VINEYARD HARMONIC TRANSITION-STATE RATE: SOLUTION

Result to be derived

For one specified jump of a crystal with n vibrational degrees of freedom,

w = ν* exp(−ΔE/kT),  ν* = (ν_1 ν_2 … ν_n)/(ν'_1 ν'_2 … ν'_(n−1)).

Here k is the Boltzmann constant, ν_i are the ordinary frequencies (cycles per unit time) at the energy minimum, ν'_j are the real frequencies at the saddle point, and ΔE is the saddle energy minus the minimum energy.

Premises and conventions

P1. The N atoms of a periodic supercell move classically in a potential energy U that is unchanged by a uniform translation.

P2. The starting well A is in thermal equilibrium at temperature T.

P3. The dividing surface Γ passes through the saddle point. Every crossing of Γ out of A counts as one completed jump.

P4. In A and on Γ, U is replaced by its second-order expansion about the minimum and the saddle point, and the integrals over displacements are extended to infinity.

P5. Apart from the three zero eigenvalues due to translation, the mass-weighted Hessian has positive eigenvalues at the minimum, and one negative and otherwise positive eigenvalues at the saddle point.

Step 1. Coordinates

Let x_a be a Cartesian displacement and m_a the mass of its atom. With q_a = √m_a x_a the kinetic energy is ½ Σ (dq_a/dt)², so every coordinate has unit mass. The Hessian in these coordinates is

D_ab = (∂²U/∂x_a ∂x_b)/√(m_a m_b),

and its eigenvalues are squared angular frequencies.

The three translation coordinates contribute the same factor to the integrals over A and over Γ, so they cancel in the rate. There remain n = 3N − 3 vibrational coordinates. The unstable eigenvector at the saddle point lies in this n-dimensional space, because eigenvectors of a symmetric matrix with different eigenvalues are orthogonal. Γ is chosen as the hyperplane perpendicular to it.

Step 2. Flux through the dividing surface

Let v be the velocity normal to Γ, positive when directed out of A. In a time dt, the systems that cross with velocity v > 0 are those within a distance v dt of Γ. Dividing their equilibrium weight by the weight of A and by dt gives

w = [∫_0^∞ v e^(−v²/2kT) dv / ∫_−∞^∞ e^(−v²/2kT) dv] × Z_Γ/Z_A,

Z_Γ = ∫_Γ e^(−U/kT) d^(n−1)q,  Z_A = ∫_A e^(−U/kT) d^n q.

The other n − 1 velocity integrals are equal above and below and have cancelled. The upper velocity integral is kT and the lower one is √(2πkT). Hence

w = √(kT/2π) Z_Γ/Z_A.

Step 3. Integral over the well

Let E_A be the energy of the minimum. An orthogonal transformation to normal coordinates Q_i, which has unit Jacobian, gives

U = E_A + ½ Σ ω_i² Q_i²  (i = 1 … n).

Each coordinate contributes ∫_−∞^∞ exp(−ω_i² Q_i²/2kT) dQ_i = √(2πkT)/ω_i. Therefore

Z_A = e^(−E_A/kT) (2πkT)^(n/2) / (ω_1 … ω_n).

Step 4. Integral over the dividing surface

Let E_S be the energy of the saddle point. Γ is perpendicular to the unstable eigenvector, so it is spanned by the other n − 1 eigenvectors, and on it

U = E_S + ½ Σ ω'_j² Q'_j²  (j = 1 … n−1).

The same Gaussian integral gives

Z_Γ = e^(−E_S/kT) (2πkT)^((n−1)/2) / (ω'_1 … ω'_(n−1)).

Step 5. The rate

Insert both integrals into Step 2, with ΔE = E_S − E_A:

w = √(kT/2π) (2πkT)^(−1/2) × (ω_1 … ω_n)/(ω'_1 … ω'_(n−1)) × e^(−ΔE/kT).

The first two factors multiply to 1/(2π), so the temperature cancels from the prefactor. With ω = 2πν, the frequency ratio supplies (2π)^n/(2π)^(n−1) = 2π, which cancels the remaining 1/(2π). This leaves

w = [(ν_1 … ν_n)/(ν'_1 … ν'_(n−1))] exp(−ΔE/kT),

which is the stated result. The unstable mode does not appear in the product, and ν* has the dimension of a frequency.

Step 6. Migration entropy

Choose a reference frequency ν0 and define S_M by w = ν0 exp(S_M/k) exp(−ΔE/kT). Comparison with Step 5 gives

S_M = k ln(ν*/ν0).

To interpret it, take a classical oscillator of frequency ν. Its partition function is kT/hν, its free energy is −kT ln(kT/hν), and its entropy is s(ν) = k[1 + ln(kT/hν)]. Then

Σ_j s(ν'_j) + s(ν0) − Σ_i s(ν_i) = k ln(ν*/ν0) = S_M,

because there are n oscillators on each side and the terms in kT/h cancel. S_M is thus the vibrational entropy of the saddle configuration, with its unstable mode replaced by an oscillator of frequency ν0, minus that of the minimum. Its value depends on the choice of ν0.

Numerical illustration: vacancy jump in a model of fcc Al

Cell. The model supercell is the cubic fcc cell with four sites and one vacancy. In units of the cell edge the vacancy is at (0,0,0), the jumping atom J at (½,½,0), and the atoms A and B at (½,0,½) and (0,½,½). With N = 3 there are n = 6 vibrations. Displacements repeat in every periodic image, so the result belongs to this collective jump of the model cell. The atomic mass is m = 26.98 amu.

Hessian at the minimum. Nearest neighbours are joined by unstretched springs of assumed force constant f = 20 N/m. A spring along the unit vector e has energy ½ f (e·Δu)², where Δu is the relative displacement of its ends. J and A are joined by four springs along (0,±1,±1)/√2, which together give a coupling 2f along y, 2f along z and none along x. The other two pairs follow by exchanging axes. Along each axis the three atoms therefore form a chain with two couplings 2f. For displacements in chain order, the modes are:

(1,1,1): eigenvalue 0
(1,0,−1): eigenvalue 2f
(1,−2,1): eigenvalue 6f

The six vibrations are three at √(2f/m)/2π = 4.76 THz and three at √(6f/m)/2π = 8.24 THz.

Hessian at the saddle point. J is at (¼,¼,0). Use the axes u = (1,1,0)/√2 along the jump, v = (1,−1,0)/√2, and z. The mirror operations u → −u and z → −z decouple the three axes, and v → −v makes the couplings of J to A and to B equal. Call this coupling g and the coupling between A and B c. The modes for displacements (J,A,B) are:

(1,1,1): eigenvalue 0
(2,−1,−1): eigenvalue 3g
(0,1,−1): eigenvalue g + 2c

The assumed couplings are:

along u: g = −κ with κ = 6 N/m, c = 2f
along v: g = g_v = 20 N/m, c = 2f
along z: g = g_z = 40 N/m, c = 0

The eigenvalue −3κ belongs to the unstable mode. The five real frequencies are:

√((4f − κ)/m)/2π = 6.47 THz
√(3g_v/m)/2π = 5.82 THz
√((g_v + 4f)/m)/2π = 7.52 THz
√(3g_z/m)/2π = 8.24 THz
√(g_z/m)/2π = 4.76 THz

Prefactor. The product of the six eigenvalues at the minimum is (2f)³(6f)³. The product of the five positive ones at the saddle point is 9 g_v g_z² (g_v + 4f)(4f − κ). Hence

ν* = (1/2π) √{(2f)³(6f)³ / [9 m g_v g_z² (g_v + 4f)(4f − κ)]} = 5.42 THz.

Rate. At T = 600 K and with an assumed barrier ΔE = 0.6 eV per cell, exp(−ΔE/kT) = 9.12 × 10⁻⁶, and

w = 4.94 × 10⁷ s⁻¹

for the one specified saddle point.

Entropy. Take as reference the Debye frequency ν0 = kθ/h, with the compiled Debye temperature of Al, θ = 428 K (listed by Wikipedia, temperature not stated). This gives ν0 = 8.92 THz and

S_M = k ln(ν*/ν0) = −0.499 k.

The negative sign expresses ν* < ν0 in this model.

The prefactor ν* is plotted against the saddle coupling g_z, with f = 20 N/m, κ = 6 N/m, g_v = 20 N/m and the atomic mass held fixed. It falls as g_z stiffens and crosses ν0 at g_z = 24.3 N/m. S_M is positive to the left of this crossing and negative to the right, where the model value lies.

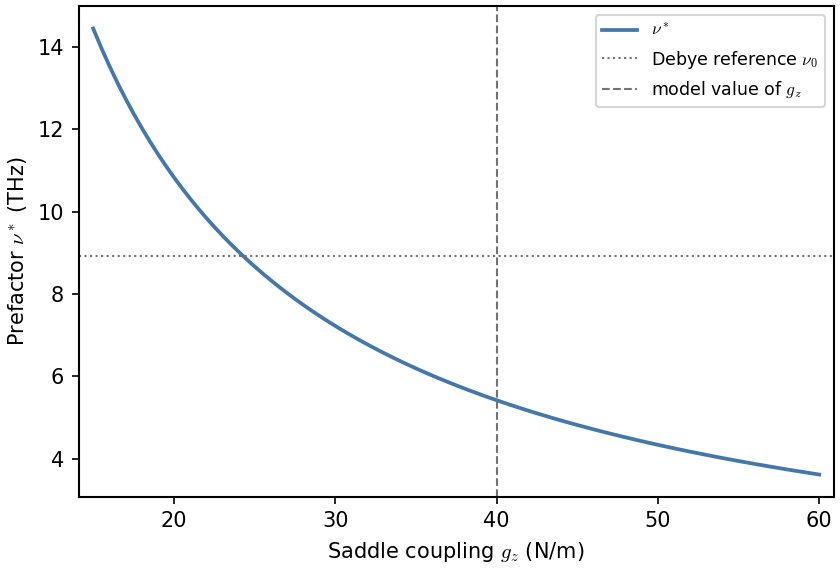

